**Uniaxial-stress splitting of a trigonal defect level**

A defect whose symmetry axis lies along one body diagonal of a cubic crystal has equivalent partners along the other diagonals. Without stress all of them have the same level energy. Uniaxial stress can make them inequivalent, depending on its direction, and the number and weights of the resulting components follow from symmetry. The pattern is derived here for an orbitally nondegenerate level and applied to hole emission from a model of the iron-aluminium pair in silicon.

**1. Premises and conventions**

The axes x, y, z are the cube axes. The stress tensor σ is symmetric, and tension is positive. A uniaxial stress s along the unit vector u has the components

σ_ij = s u_i u_j.  (1)

This tensor gives the traction s u on a plane normal to u and no traction on a plane that contains u. Compression means s < 0.

The model pair consists of an aluminium atom on a silicon site and an interstitial iron atom on a threefold axis through that site. The unit vector n gives the direction of the axis. The premises are:

(a) The pair keeps its threefold axis in both charge states that take part in the transition. Each charge state is an orbital singlet, and its spin sublevels shift together under stress.

(b) The energies of the relaxed charge states are differentiable functions of stress at zero stress, and terms beyond the linear one are dropped.

(c) All pairs are related to one another by symmetry operations of the host. Their axes are distributed equally over the equivalent directions, and no pair changes its direction while the stress is applied.

The level energy U_n is the energy of the pair with one more electron, minus its energy without that electron, minus a reference energy V of the host. For V take the mean energy of the six valence states at the zone centre, spin included, that descend from one threefold orbital level. This group is taken to be separated in energy from the other states at the zone centre. Its mean is then one sixth of a trace, which is differentiable in stress even though the individual levels split. The valence band edge E_v is the highest member of the group and can have a kink at zero stress. For this reason V, and not E_v, serves as the reference in the symmetry argument. The edge returns in Section 7.

**2. The coupling tensor of one orientation**

Let Δ_n be the change of U_n caused by stress. By premise (b) it is linear in the stress components:

Δ_n = Σ_ij a_ij σ_ij = tr(a σ).  (2)

Nondegeneracy enters here: the first-order shift is a single number for each orientation, not a set of eigenvalues of a matrix acting within a degenerate level. An antisymmetric part of a would multiply the symmetric σ and give zero, so a is chosen symmetric. It has at most six independent components.

Now apply an orthogonal operation Q of the host's point group to the defect and to the stress together. The energy is unchanged, since the whole system has merely been carried into an equivalent position. If a′ is the coupling tensor of the transformed defect, then for every σ

tr(a′ Q σ Qᵀ) = tr(a σ).

Cyclic permutation under the trace turns the left side into tr(Qᵀ a′ Q σ). As this holds for every symmetric σ, it follows that

a′ = Q a Qᵀ.  (3)

Take first a defect with its axis along [1 1 1]. The threefold rotation x → y → z → x leaves it in place, so a′ = a. Equation (3) then requires

a_xx = a_yy = a_zz ≡ A1,
a_xy = a_yz = a_zx ≡ A2.  (4)

Two constants remain. Each off-diagonal component occurs twice in the sum (2), which gives

Δ = A1(σ_xx + σ_yy + σ_zz) + 2A2(σ_xy + σ_yz + σ_zx).  (5)

This equation fixes the convention for A1 and A2. Both have the dimension of energy divided by stress.

There is an equivalent form that shows the axis directly. For n = (1, 1, 1)/√3 every component of the matrix n nᵀ equals 1/3. Therefore

a = (A1 − A2) I + 3A2 n nᵀ,  (6)

where I is the unit matrix. On the diagonal the right side gives A1 − A2 + A2 = A1, and off the diagonal it gives A2, as required. The eigenvalue of a along the axis is A1 + 2A2, and the two eigenvalues perpendicular to it are A1 − A2.

**3. All orientations**

A cube has four body diagonals. Unit vectors along them are

n₁ = (1, 1, 1)/√3,
n₂ = (1, −1, −1)/√3,
n₃ = (−1, 1, −1)/√3,
n₄ = (−1, −1, 1)/√3.

The twofold rotations about x, y and z carry n₁ into n₂, n₃ and n₄. Under such a rotation Q the unit matrix in (6) is unchanged, and n₁n₁ᵀ becomes (Qn₁)(Qn₁)ᵀ. Equation (6) thus holds for all four axes with the same A1 and A2.

For inversion, Q = −I, equation (3) gives a′ = a. Pairs that are carried into each other by inversion, such as corresponding pairs on the two sublattices of the diamond structure, therefore have the same shift. They add to the same component. With equal populations, each of the four axes carries one quarter of the pairs.

Insert the uniaxial stress (1) and the tensor (6) into (2):

Δ_n = s uᵀa u = s[(A1 − A2) + 3A2(n·u)²].

Hence

Δ_n = s[A1 + A2(3 cos²θ_n − 1)],  cos θ_n = n·u.  (7)

The shift depends on the angle θ_n between the stress and the defect axis. What remains is to find this angle for each of the four axes.

**4. The three principal stress directions**

Stress along [1 0 0]. With u = (1, 0, 0), each axis has n·u = ±1/√3, hence cos²θ = 1/3. The bracket 3 cos²θ − 1 vanishes for all four axes:

Δ = A1 s, weight 4.  (8)

The level shifts without splitting.

Stress along [1 1 1]. With u = (1, 1, 1)/√3, the axis n₁ has n·u = 1. For each of the other three, the sum of the components of √3 n is −1, so n·u = −1/3 and cos²θ = 1/9. The bracket equals 2 in the first case and 1/3 − 1 = −2/3 in the second:

Δ_∥ = (A1 + 2A2)s, weight 1,
Δ_o = (A1 − 2A2/3)s, weight 3.  (9)

The subscript ∥ denotes the axis parallel to the stress, and o denotes the three oblique axes.

Stress along [1 1 0]. With u = (1, 1, 0)/√2, the axes n₁ and n₄ have n·u = ±2/√6 and cos²θ = 2/3. For n₂ and n₃ the two terms cancel and cos²θ = 0. The bracket equals +1 or −1:

Δ_+ = (A1 + A2)s, weight 2,
Δ_− = (A1 − A2)s, weight 2.  (10)

Equations (8) to (10) are the splitting pattern. The separations of the components are

Δ_∥ − Δ_o = (8/3)A2 s for [1 1 1],
Δ_+ − Δ_− = 2A2 s for [1 1 0].  (11)

At equal stress their ratio is 4/3, whatever the two constants are, provided A2 s ≠ 0. This ratio contains no adjustable parameter and tests the assignment.

**5. Centre of gravity and intermediate directions**

Adding n nᵀ over the four axes gives (4/3)I. The diagonal entries are each 4 × 1/3, and in every off-diagonal entry two positive terms cancel two negative ones. With (6), the mean coupling tensor is

(1/4) Σ_n a_n = (A1 − A2)I + A2 I = A1 I.  (12)

The weighted mean of the shifts is therefore A1 s for every stress direction. For [1 1 1] this is confirmed by 1 × 2 − 3 × 2/3 = 0, and for [1 1 0] by 2 × 1 − 2 × 1 = 0.

Next let the stress direction turn from [1 0 0] towards [0 1 0] by an angle δ, so that u = (cos δ, sin δ, 0). The single nonzero product of different components is u_x u_y = (1/2) sin 2δ. The product n_x n_y is positive for n₁ and n₄ and negative for n₂ and n₃. The shifts are therefore

Δ = A1 s ± A2 s sin 2δ, weights 2 : 2.  (13)

At δ = π/4 this reproduces (10). Near δ = 0 the separation is 4A2 s δ to first order, with δ in radians. A misaligned [1 0 0] stress thus produces a splitting linear in the tilt.

A second path leads from [0 0 1] through [1 1 1] to [1 1 0]. Let θ be the angle between u and z, with u = (sin θ/√2, sin θ/√2, cos θ). Then

u_x u_y = (1/2) sin²θ,
u_y u_z = u_z u_x = sin 2θ/(2√2).

With the signs of the products of the components of n, equation (7) becomes

n₁: Δ = A1 s + A2 s(sin²θ + √2 sin 2θ),
n₄: Δ = A1 s + A2 s(sin²θ − √2 sin 2θ),
n₂ and n₃: Δ = A1 s − A2 s sin²θ.  (14)

For a general angle on this path there are three components with weights 1 : 1 : 2. At [1 1 1], where sin²θ = 2/3 and sin 2θ = 2√2/3, the shift of n₄ meets that of n₂ and n₃, and the weights become 1 : 3. At [1 1 0], where θ = π/2, the shift of n₄ meets that of n₁, and the weights become 2 : 2. The two patterns are thus points on one continuous set of curves.

The curve of n₄ crosses that of n₂ and n₃ at [1 1 1], where θ = 54.7°, and joins that of n₁ at [1 1 0]. Plotted against θ are the shifts (14) after subtraction of the common part A1 s, in units of A2 s, so that the curves hold for any values of the two constants and the stress with A2 s ≠ 0.

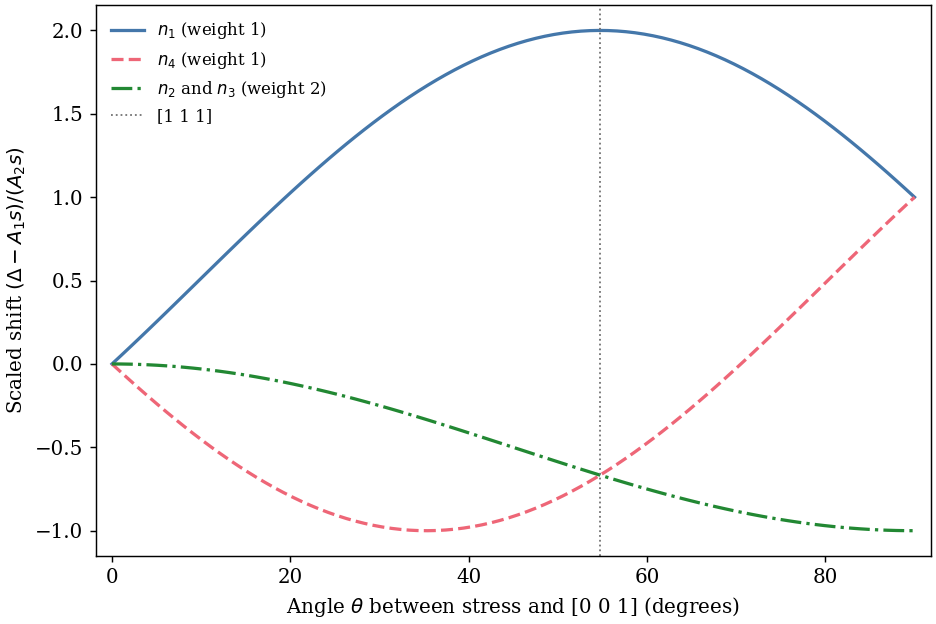

**6. Comparison with a tetragonal axis**

The same reasoning shows what a fourfold axis would give. For a nondegenerate defect with a fourfold axis along z, the rotation x → y, y → −x makes a_xx = a_yy and forces all off-diagonal components to vanish. The tensor can be written as a = B I + G m mᵀ, where m is the unit vector along the defect axis and B and G are constants. The shift is

Δ_m = s[B + G(m·u)²].  (15)

The three equivalent axes are the cube axes. A stress along [1 1 1] gives (m·u)² = 1/3 for each of them, and hence no splitting. A stress along [1 0 0] gives 1 for one axis and 0 for two, hence a splitting with weights 1 : 2 if G ≠ 0. The two symmetries exchange the roles of [1 0 0] and [1 1 1]. Under the stated premises, a level that splits along [1 1 1] cannot belong to a tetragonal centre.

**7. From level shifts to emission rates**

In deep-level transient spectroscopy (DLTS) on p-type material, the defect emits a hole when an electron moves from the valence band edge to the level. The ionisation energy is U_n + V − E_v. With b = E_v − V it reads

H_n = U_n − b.  (16)

The quantity b depends on the stress but not on the orientation of the defect, because it belongs to the host. It drops out of every difference between orientations at the same stress.

Two further premises are needed. First, the emission rate at temperature T is

e_n = K exp[−H_n/(kB T)],  (17)

where K may depend on stress and temperature but is the same for all orientations. Second, all pairs hold a hole at the end of the filling pulse, recapture is absent, and the signal is proportional to the number of holes still trapped.

From (11), (16) and (17), the ratios of the rates are

e_∥/e_o = exp[−8A2 s/(3kB T)] for [1 1 1],  (18)
e_+/e_− = exp[−2A2 s/(kB T)] for [1 1 0].  (19)

For stress along [1 1 1] the transient is

S(t) = S₀[(1/4) exp(−e_∥ t) + (3/4) exp(−e_o t)].  (20)

The weights of the splitting pattern appear as amplitudes of two exponentials. The component with one quarter of the amplitude belongs to the parallel axis, and (18) can be solved for the constant together with its sign:

A2 = −[3kB T/(8s)] ln(e_∥/e_o).  (21)

Stress along [1 1 0] gives two equal amplitudes. Replacing A2 by −A2 then exchanges two components of equal weight and leaves the pair of level energies unchanged. That splitting yields the magnitude of A2 but not its sign.

The constant A1 needs more information. By (12) and (16), the mean ionisation energy of the four axes changes by A1 s minus the change of b. Emission energies alone therefore fix this combination, and the stress dependence of the band edge must be known before A1 can be separated.

**8. Coupling to strain**

The constants can also be expressed through a coupling to strain. Let ε_ij be the tensor strain, whose shear components are half the engineering shear strains. The symmetry argument of Section 2 applies to strain as well, and for the [1 1 1] axis it gives

Δ = D1(ε_xx + ε_yy + ε_zz) + 2D2(ε_xy + ε_yz + ε_zx),  (22)

with two energies D1 and D2. Hooke's law for a cubic crystal reads

σ_xx = C11 ε_xx + C12(ε_yy + ε_zz), σ_xy = 2C44 ε_xy,

and correspondingly for the other components. Adding the three normal stresses gives

σ_xx + σ_yy + σ_zz = (C11 + 2C12)(ε_xx + ε_yy + ε_zz).

Substitution of the strains in (22) and comparison with (5) yield

A1 = D1/(C11 + 2C12), A2 = D2/(2C44).  (23)

The splitting is governed by the shear stiffness C44, and the mean shift by the resistance to a change of volume.

**9. Numerical illustration: the iron-aluminium pair in silicon**

The compiled elastic constants of silicon are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018). They are used as constants of the model at the measurement temperature. For the trigonal model pair the coupling energies are assumed to be D1 = 1 eV and D2 = 1.5 eV. Equation (23) then gives

A1 = 3.41 meV/GPa,
A2 = 9.43 meV/GPa.

Let the sample be compressed by 0.4 GPa, so that s = −0.4 GPa, at a temperature of 100 K. Equations (8) to (10) give the following shifts of the level relative to V.

| Stress axis | Component | Weight | Shift (meV) |
|---|---|---|---|
| [1 0 0] | all axes | 4 | −1.36 |
| [1 1 1] | parallel | 1 | −8.91 |
| [1 1 1] | oblique | 3 | 1.15 |
| [1 1 0] | n₁ and n₄ | 2 | −5.14 |
| [1 1 0] | n₂ and n₃ | 2 | 2.41 |

The components are separated by 10.1 meV for [1 1 1] and by 7.55 meV for [1 1 0]. With kB T = 8.62 meV, equations (18) and (19) give

e_∥/e_o = 3.21,
e_+/e_− = 2.40.

Under compression along [1 1 1], the parallel quarter of the model pairs emits its holes faster than the oblique three quarters. The order follows from the positive sign assumed for D2 and the negative sign of s.

Suppose finally that a stress meant for [1 0 0] is tilted by 2° towards [0 1 0]. Equation (13) gives a separation of 0.526 meV and a rate ratio of 1.06. In the model this tilt produces less than one tenth of the separation found for [1 1 0] at the same compression.